## Square-root splitting of a ring with one-way internal coupling

### Premises and conventions

A silicon ring carries two counter-propagating travelling-wave modes of the same azimuthal order $m$. Their amplitudes are $a$, with angular dependence $e^{im\vartheta}$, and $b$, with angular dependence $e^{-im\vartheta}$. They are normalised so that $|a|^2$ and $|b|^2$ are the stored energies, and fields vary in time as $e^{-i\omega t}$. The premises are these.

1. Both modes have the angular frequency $\omega_0$ and the amplitude decay rate $\Gamma$, which includes the loss into the link. Every rate below is small compared with $\omega_0$, and no other modes take part.
2. An S-shaped link inside the ring takes light out of $b$ and feeds it into $a$. Light that enters the link from $a$ runs into absorbing ends. The link thus gives a complex coupling $A\neq0$ from $b$ to $a$ and none from $a$ to $b$. Its transit time is short compared with the inverse of every rate below.
3. A movable dielectric tip at the angle $\theta$ is lossless and small compared with the guided wavelength. It acts on one field component, which has the same magnitude in both modes.
4. Neither the ring nor the link amplifies light.

With $c=(a,b)^T$ and $\Omega_0=\omega_0-i\Gamma$, premises 1 and 2 give, for the ring without the tip,

$$
i\frac{dc}{dt}=H_0c,\qquad
H_0=\begin{pmatrix}\Omega_0&A\\0&\Omega_0\end{pmatrix}.
$$

A complex eigenvalue $\Omega$ of such a matrix describes a solution $e^{-i\Omega t}$. Its oscillation frequency is $\operatorname{Re}\Omega$ and its amplitude decay rate is $-\operatorname{Im}\Omega$.

### The exceptional point

Write $H_0=\Omega_0\mathbb 1+N$, where $N$ has the single nonzero element $N_{ab}=A$. Both eigenvalues equal $\Omega_0$. An eigenvector must satisfy $Nc=0$, hence $Ab=0$ and $b=0$. All eigenvectors are therefore multiples of $(1,0)^T$. Two eigenvalues and their eigenvectors have merged, which defines an exceptional point.

Since $N^2=0$, the exponential series ends after its linear term:

$$
c(t)=e^{-i\Omega_0t}\begin{pmatrix}1&-iAt\\0&1\end{pmatrix}c(0).
$$

### The coupling produced by the tip

The field at the tip is proportional to

$$
u=a\,e^{im\theta}+b\,e^{-im\theta}=p^\dagger c,\qquad
p=\begin{pmatrix}e^{-im\theta}\\e^{im\theta}\end{pmatrix}.
$$

Let $V$ be the matrix that the tip adds to $H_0$. A lossless tip conserves $|a|^2+|b|^2$, so $V$ is Hermitian. The tip does nothing when $u=0$, so $V$ annihilates every vector orthogonal to $p$. The range of a Hermitian matrix is orthogonal to its null space, so $V$ is a real multiple of $pp^\dagger$. By first-order perturbation theory for Maxwell's equations, an added positive permittivity lowers the frequency, so the multiple is negative:

$$
V=-g\,pp^\dagger=-g\begin{pmatrix}1&e^{-2im\theta}\\e^{2im\theta}&1\end{pmatrix},\qquad g>0.
$$

The reverse coupling, from $a$ to $b$, is

$$
e=-g\,e^{2im\theta},\qquad |e|=g.
$$

The same tip also adds $e^*$ to the coupling from $b$ to $a$, and it shifts both diagonal elements by $-g$. The full matrix is

$$
H=\begin{pmatrix}\Omega_0-g&A+e^*\\e&\Omega_0-g\end{pmatrix}.
$$

### The splitting

The characteristic equation is

$$
(\Omega_0-g-\Omega)^2-e(A+e^*)=0 .
$$

Its solutions are

$$
\Omega_\pm=\Omega_0-g\pm S,\qquad S=\sqrt{Ae+|e|^2},
$$

where the root with $\operatorname{Re}S\ge0$ is taken. The complex splitting is

$$
\Delta=\Omega_+-\Omega_-=2\sqrt{Ae+|e|^2}.
$$

To find its form for a weak tip, factor out the first term under the root. Up to an overall sign,

$$
\Delta=2\sqrt{Ae}\,\sqrt{1+z},\qquad z=\frac{e^*}{A},\qquad |z|=\frac{g}{|A|}.
$$

The second factor obeys

$$
\sqrt{1+z}-1=\frac{z}{1+\sqrt{1+z}} .
$$

The principal root has a non-negative real part, so the modulus of the denominator is at least 1. The relative error made by replacing $\sqrt{1+z}$ with 1 is consequently at most $g/|A|$ when measured against $2\sqrt{Ae}$. For $g\ll|A|$ this gives

$$
\boxed{\;\Delta\simeq2\sqrt{Ae},\qquad |\Delta|\simeq2\sqrt{|A|\,g}\;}
$$

Without the link, $A=0$ and the exact expression gives $\Delta=2g$, which is linear in the strength of the tip. The link changes the power of $g$ from 1 to $1/2$.

The eigenvectors show how the degeneracy is lifted. The second row of $Hc=\Omega_\pm c$ reads $ea=\pm Sb$, so

$$
\frac{b}{a}=\pm\frac{e}{S},\qquad
\left|\frac{b}{a}\right|\simeq\sqrt{\frac{g}{|A|}}\quad(g\ll|A|).
$$

As $g\to0$ both ratios vanish, and the two eigenvectors merge into $(1,0)^T$.

### The role of the tip position

Let $A=|A|e^{i\alpha}$ and define $\phi=2m\theta+\alpha+\pi$. Then $Ae=|A|g\,e^{i\phi}$ and

$$
\Delta=2\sqrt{g^2+|A|g\,e^{i\phi}} .
$$

With $\phi$ reduced to the interval $-\pi<\phi\le\pi$, the leading form has the parts

$$
\operatorname{Re}\Delta\simeq2\sqrt{|A|g}\,\cos\frac{\phi}{2},\qquad
|\operatorname{Im}\Delta|\simeq2\sqrt{|A|g}\,\left|\sin\frac{\phi}{2}\right| .
$$

The first is the difference of the oscillation frequencies, and the second is the difference of the amplitude decay rates. Two positions mark the extremes.

- For $\phi=0$, $\Delta=2\sqrt{g^2+|A|g}$ is real. The frequencies split and both decay rates stay at $\Gamma$.
- For $\phi=\pi$ and $g<|A|$, $\Delta=2i\sqrt{g(|A|-g)}$, up to sign. The frequencies coincide and the decay rates become $\Gamma\pm\sqrt{g(|A|-g)}$.

To pass from one position to the other, the tip moves by the angle $\pi/(2m)$. Measured along a ring of radius $R$, this is $\pi R/(2m)=\lambda_g/4$, where $\lambda_g=2\pi R/m$ is the guided wavelength.

### Passivity and the visible spectrum

In free decay, the Hermitian matrix $V$ drops out of the energy balance. What remains is

$$
\frac{d}{dt}\left(|a|^2+|b|^2\right)
=-2\Gamma\left(|a|^2+|b|^2\right)+2\operatorname{Im}(Aa^*b).
$$

The last term is at most $2|A||a||b|\le|A|(|a|^2+|b|^2)$. Both bounds are reached when $|a|=|b|$ and the relative phase is suitable. By premise 4 the energy may not grow for any state, which requires

$$
|A|\le2\Gamma .
$$

This limits what a spectrum can show. Drive mode $a$ by adding $f e^{-i\omega t}(1,0)^T$ to the right-hand side of $i\,dc/dt=Hc$. The steady amplitude of $b$ is the lower-left element of $(\omega-H)^{-1}$ times $f$. For $\phi=0$ and $x=\omega-\omega_0+g$,

$$
b=\frac{ef}{(x+i\Gamma)^2-S^2},\qquad |b|^2=\frac{g^2|f|^2}{D(x)},
$$

$$
D(x)=x^4+2x^2(\Gamma^2-S^2)+(\Gamma^2+S^2)^2 .
$$

The derivative is $D'(x)=4x(x^2+\Gamma^2-S^2)$. If $S\le\Gamma$, $D$ has one minimum, at $x=0$, and $|b|^2$ has one peak. If $S>\Gamma$, there are two peaks, at $x=\pm\sqrt{S^2-\Gamma^2}$.

Two peaks thus require $g^2+|A|g>\Gamma^2$. Since $\Gamma\ge|A|/2$, they require $g^2+|A|g>|A|^2/4$, or

$$
g>\frac{\sqrt2-1}{2}\,|A| .
$$

For $g\ll|A|$ this condition is violated. In the passive ring driven in this way, the square-root law therefore gives the separation of the poles $\Omega_\pm$, while the spectrum $|b|^2$ has a single peak.

### Numerical illustration

Consider a model silicon ring with a movable tip. All its parameters are assumed: $\Gamma/2\pi=$ 2 GHz, $|A|/2\pi=$ 3 GHz, $g/2\pi=$ 0.03 GHz and $\lambda_g=$ 620 nm. These rates satisfy $|A|\le2\Gamma$.

With the tip at $\phi=0$, the exact expression gives

$\Delta/2\pi=2\sqrt{(g/2\pi)^2+(|A|/2\pi)(g/2\pi)}=$ 0.603 GHz.

The leading form $2\sqrt{|A|g}/2\pi$ gives 0.600 GHz. The same tip on the ring without the link gives $2g/2\pi=$ 0.0600 GHz, so the link enlarges the splitting of the eigenfrequencies by a factor of 10.0.

The exact splitting at $\phi=0$ is compared here with its leading form and with the splitting without the link, as the tip strength $g/2\pi$ varies at fixed $|A|/2\pi=$ 3 GHz. For a weak tip the exact curve follows the square-root law, well above the line for the ring without the link. The two power laws cross at $g=|A|$, and for much stronger tips the exact curve approaches the linear law.

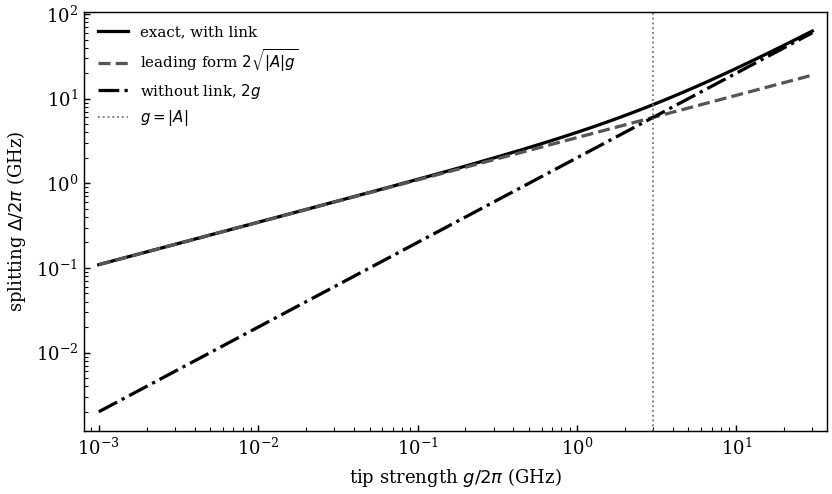

The full width at half maximum that belongs to each pole is $2\Gamma/2\pi=$ 4 GHz. It exceeds the splitting, so $S<\Gamma$ and $|b|^2$ has one peak.

Moving the tip along the ring by $\lambda_g/4=$ 155 nm at unchanged $g$ brings it to $\phi=\pi$. The two oscillation frequencies then coincide, and the pole widths become 3.40 GHz and 4.60 GHz.